\section*{The magic angle set between the wrong pulse pairs}

The first lifetime determination below is \textbf{wrong}: it sets the magic angle between the wrong pairs of pulses, and so counts a loss of dipole alignment as a loss of excited molecules.

\subsection*{Model and conventions}

The degenerate Q band of zinc phthalocyanine is represented by an assumed model, to which all numbers below belong. It has a ground state and two excited states $x$ and $y$ of equal energy, reached by perpendicular transition dipoles of equal strength. There is no excited-state absorption. The molecules are independent, do not rotate, and are randomly oriented in an optically thin film.

After a delay $T$ the excited population has decayed to the ground state by the factor $N=e^{-T/\tau_1}$. Any preferred direction of the excitation within the molecular plane fades by the further factor $p=e^{-T/\tau_d}$. We assume $\tau_1=1000$~ps and $\tau_d=1$~ps.

Four linearly polarised fields are numbered in time order. Pulses 1 and 2 excite the film with vanishing delay between them, pulse 3 probes it at $T$, and field 4 is the detected polarisation. Their unit vectors $\mathbf e_k$ lie in one plane, at angles $(\phi_1,\phi_2,\phi_3,\phi_4)$. The pulses are short compared with $\tau_d$ and cover the whole band.

The signal $S$ is the third-order electric-dipole response, with a common prefactor dropped. Its rephasing and non-rephasing parts, in which pulses 1 and 2 exchange sides of the density matrix, are added with equal weight.

\subsection*{The wrong attempt}

Exciting a unit dipole $\mathbf a$ with a pump and then reading a unit dipole $\mathbf b$ with a probe has the amplitude $A=(\mathbf e_{\rm pu}\cdot\mathbf a)(\mathbf e_{\rm pr}\cdot\mathbf b)$. The orientational average of $A^2$ is independent of the angle between the dipoles when pump and probe polarisations differ by the magic angle, $\chi_m=54.7^\circ$.

Written out, $A\times A$ contains the fields in the order pump, probe, pump, probe. The attempt hands them to fields 1 to 4 in that order:
\begin{equation}
(\phi_1,\phi_2,\phi_3,\phi_4)=(0,\chi_m,0,\chi_m)\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
It then takes the resulting signal $S_w$ to be proportional to $N$. The model gives $S_w=0.515$ at $T_a=0.2$~ps and $S_w=0.202$ at $T_b=500$~ps, so the attempt reports the lifetime
\begin{equation}
\tau_{\rm app}=\frac{T_b-T_a}{\ln[S_w(T_a)/S_w(T_b)]}=534~\text{ps}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Let $S_\parallel$ be the signal for $(0,0,0,0)$ and $S_\perp$ that for $(0,0,90^\circ,90^\circ)$. As derived below, a magic-angle signal must equal $S_{\rm iso}=(S_\parallel+2S_\perp)/3$. The attempt fails this check:

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (ps) & $S_\parallel$ & $S_\perp$ & $S_{\rm iso}$ & $S_w$ & $S_w/S_{\rm iso}$\\
\hline
0.2 & 1.018 & 0.491 & 0.667 & 0.515 & 0.773\\
500 & 0.485 & 0.364 & 0.404 & 0.202 & 0.500\\
\hline
\end{tabular}
\end{center}

The ratio changes with delay, so a constant scale error in $S_w$ alone cannot explain the mismatch.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. The factors of $A^2$ may be written in any order, provided each field keeps its dipole. In time, both interactions with $\mathbf a$ precede the delay and both interactions with $\mathbf b$ follow it, so the dipole sequence is $(\mathbf a,\mathbf a,\mathbf b,\mathbf b)$. Equation~\eqref{eq:slip} reorders the fields while this sequence stays fixed. It puts the magic angle between pairs (1,3) and (2,4), whereas it belongs between pairs (1,2) and (3,4).

\subsection*{The mended derivation}

\paragraph{The four-dipole average.}
A pathway is a sequence of four unit dipoles $\mathbf d_k$ fixed in the molecule. Four vectors can be paired in three ways:
\begin{equation}
F=\begin{pmatrix}
(\mathbf e_1\cdot\mathbf e_2)(\mathbf e_3\cdot\mathbf e_4)\\
(\mathbf e_1\cdot\mathbf e_3)(\mathbf e_2\cdot\mathbf e_4)\\
(\mathbf e_1\cdot\mathbf e_4)(\mathbf e_2\cdot\mathbf e_3)
\end{pmatrix},\qquad
D=\begin{pmatrix}
(\mathbf d_1\cdot\mathbf d_2)(\mathbf d_3\cdot\mathbf d_4)\\
(\mathbf d_1\cdot\mathbf d_3)(\mathbf d_2\cdot\mathbf d_4)\\
(\mathbf d_1\cdot\mathbf d_4)(\mathbf d_2\cdot\mathbf d_3)
\end{pmatrix}.
\end{equation}
The average of $\prod_k(\mathbf e_k\cdot\mathbf d_k)$ is linear in each vector and is unchanged by rotating all fields or all dipoles. An isotropic fourth-rank tensor is a combination of the three products of two Kronecker deltas, so the average has the form $F^{\mathsf T}KD$ with a constant matrix $K$.

To find $K$, let $\mathbf e_1=\mathbf e_2$ and $\mathbf e_3=\mathbf e_4$ run independently over the three Cartesian axes, and sum. The product sums to $D_1$ for every orientation, while $F$ sums to $(9,3,3)^{\mathsf T}$. The other two pairings work in the same way. Hence $K$ is the inverse of the matrix with 9 on and 3 off the diagonal:
\begin{equation}
S=\Big\langle\prod_{k=1}^4(\mathbf e_k\cdot\mathbf d_k)\Big\rangle=\frac1{30}F^{\mathsf T}MD,\qquad
M=\begin{pmatrix}4&-1&-1\\-1&4&-1\\-1&-1&4\end{pmatrix}.
\label{eq:avg}
\end{equation}
For several pathways, $D$ is their weighted sum.

\paragraph{The right pairing.}
The setting $(0,0,\chi,\chi)$ has $F=(1,\cos^2\chi,\cos^2\chi)^{\mathsf T}$. With $P_2(s)=(3s^2-1)/2$ and $D_1\neq0$, Eq.~\eqref{eq:avg} becomes
\begin{equation}
S=\frac{D_1}{9}\big[1+2rP_2(\cos\chi)\big],\qquad
r=\frac{3(D_2+D_3)-2D_1}{10D_1}.
\label{eq:right}
\end{equation}
Setting $\chi=0$ and $90^\circ$ shows that $S_{\rm iso}=D_1/9$ and that $r$ is the anisotropy, $(S_\parallel-S_\perp)/(S_\parallel+2S_\perp)$. For the pathway $(\mathbf a,\mathbf a,\mathbf b,\mathbf b)$ with angle $\theta$ between the dipoles, $D=(1,\cos^2\theta,\cos^2\theta)^{\mathsf T}$ and
\begin{equation}
r=\tfrac25P_2(\cos\theta).
\end{equation}
The term in $r$ vanishes at $\cos^2\chi_m=1/3$, which defines the magic angle. The mended line is therefore
\begin{equation}
(\phi_1,\phi_2,\phi_3,\phi_4)=(0,0,\chi_m,\chi_m),\qquad S=\frac{D_1}{9}=S_{\rm iso}.
\label{eq:mended}
\end{equation}

\paragraph{What the wrong pairing selects.}
The setting $(0,\chi,0,\chi)$ has $F=(\cos^2\chi,1,\cos^2\chi)^{\mathsf T}$, which exchanges the roles of $D_1$ and $D_2$. At the magic angle,
\begin{equation}
S_w=\frac{D_2}{9}.
\label{eq:sw}
\end{equation}
For $(\mathbf a,\mathbf a,\mathbf b,\mathbf b)$ this is $\cos^2\theta/9$ in place of $1/9$. The two agree at $\theta=0$, so a trial on a single fixed transition dipole would hide the slip.

\paragraph{Other selections.}
Four parallel dipoles have $D=(1,1,1)^{\mathsf T}$ and $S=(F_1+F_2+F_3)/15$. Two settings that make this sum vanish give, for general $D$,
\begin{equation}
\begin{aligned}
(60^\circ,-60^\circ,0,0):&\quad S=(D_2+D_3-2D_1)/24,\\
(45^\circ,-45^\circ,90^\circ,0):&\quad S=(D_2-D_3)/12.
\end{aligned}
\end{equation}
Both remove the all-parallel pathways. The second also removes every pathway $(\mathbf a,\mathbf a,\mathbf b,\mathbf b)$.

\subsection*{The size of the error in the Q-band model}

Let $u,v,w,z$ be the projections of $\mathbf e_1,\dots,\mathbf e_4$ on the molecular plane, written as two-component columns. Pulses 1 and 2 create the excited-state density matrix $(uv^{\mathsf T}+vu^{\mathsf T})/2$. Its trace decays as $N$ and its traceless part as $Np$, so with the unit matrix $\mathbf 1$
\begin{equation}
\rho=\frac N2\Big[(1-p)(u\cdot v)\,\mathbf 1+p\,(uv^{\mathsf T}+vu^{\mathsf T})\Big].
\end{equation}
The probe reads the stimulated emission $w^{\mathsf T}\rho z$ plus the ground-state bleach $(\operatorname{tr}\rho)(w\cdot z)$:
\begin{equation}
S=\frac N2\Big\langle(3-p)(u\cdot v)(w\cdot z)+p\big[(u\cdot w)(v\cdot z)+(u\cdot z)(v\cdot w)\big]\Big\rangle.
\end{equation}
The three products are sums over $i,j\in\{x,y\}$ of the pathways $iijj$, $ijij$ and $ijji$. Their summed $D$ vectors are $(4,2,2)^{\mathsf T}$, $(2,4,2)^{\mathsf T}$ and $(2,2,4)^{\mathsf T}$, which gives
\begin{equation}
D=N\,(6,\;3+2p,\;3+2p)^{\mathsf T}.
\end{equation}
Equations~\eqref{eq:right} and \eqref{eq:sw} now yield $r=(1+2p)/10$ and the tabulated signals:
\begin{equation}
S_\parallel=\frac{12+4p}{15}N,\quad S_\perp=\frac{9-2p}{15}N,\quad S_{\rm iso}=\frac23N,\quad S_w=\frac{3+2p}{9}N.
\end{equation}
The wrong signal thus retains the anisotropy that the magic angle was meant to remove:
\begin{equation}
\frac{S_w}{S_{\rm iso}}=\frac{3+2p}{6}=\frac{1+5r}{3}.
\end{equation}
As $r$ falls from $3/10$ to $1/10$, this ratio falls from $5/6$ to $1/2$. A fraction $2/5$ of the initial $S_w$ carries the extra decay factor $p$, although the fading of alignment returns no molecule to the ground state. Equation~\eqref{eq:wrong} therefore contains a spurious rate:
\begin{equation}
\frac1{\tau_{\rm app}}=\frac1{\tau_1}+\frac1{T_b-T_a}\ln\frac{3+2p(T_a)}{3+2p(T_b)}.
\end{equation}
For the two chosen delays, the reported 534~ps is too short by 47\,\%. The same two delays measured with the setting of Eq.~\eqref{eq:mended} return the model's lifetime, 1000~ps.

Compared with $S_{\rm iso}$, which decays only as $N$, the wrong signal $S_w$ falls through an extra step near $T=\tau_d$, as the plot against delay shows for $\tau_1=1000$~ps and $\tau_d=1$~ps. The delays $T_a$ and $T_b$ lie on opposite sides of this step. The single exponential with $\tau_{\rm app}=534$~ps meets $S_w$ at both delays but misses the step between them, and so counts the lost alignment as lost population.

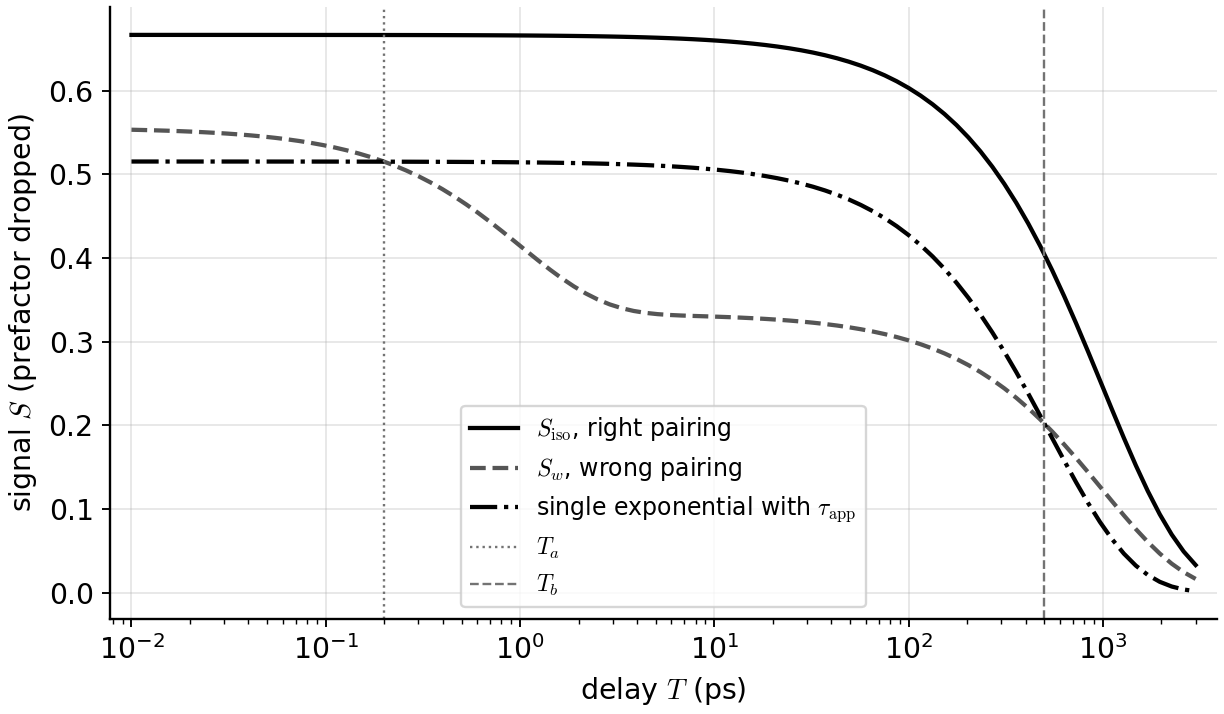

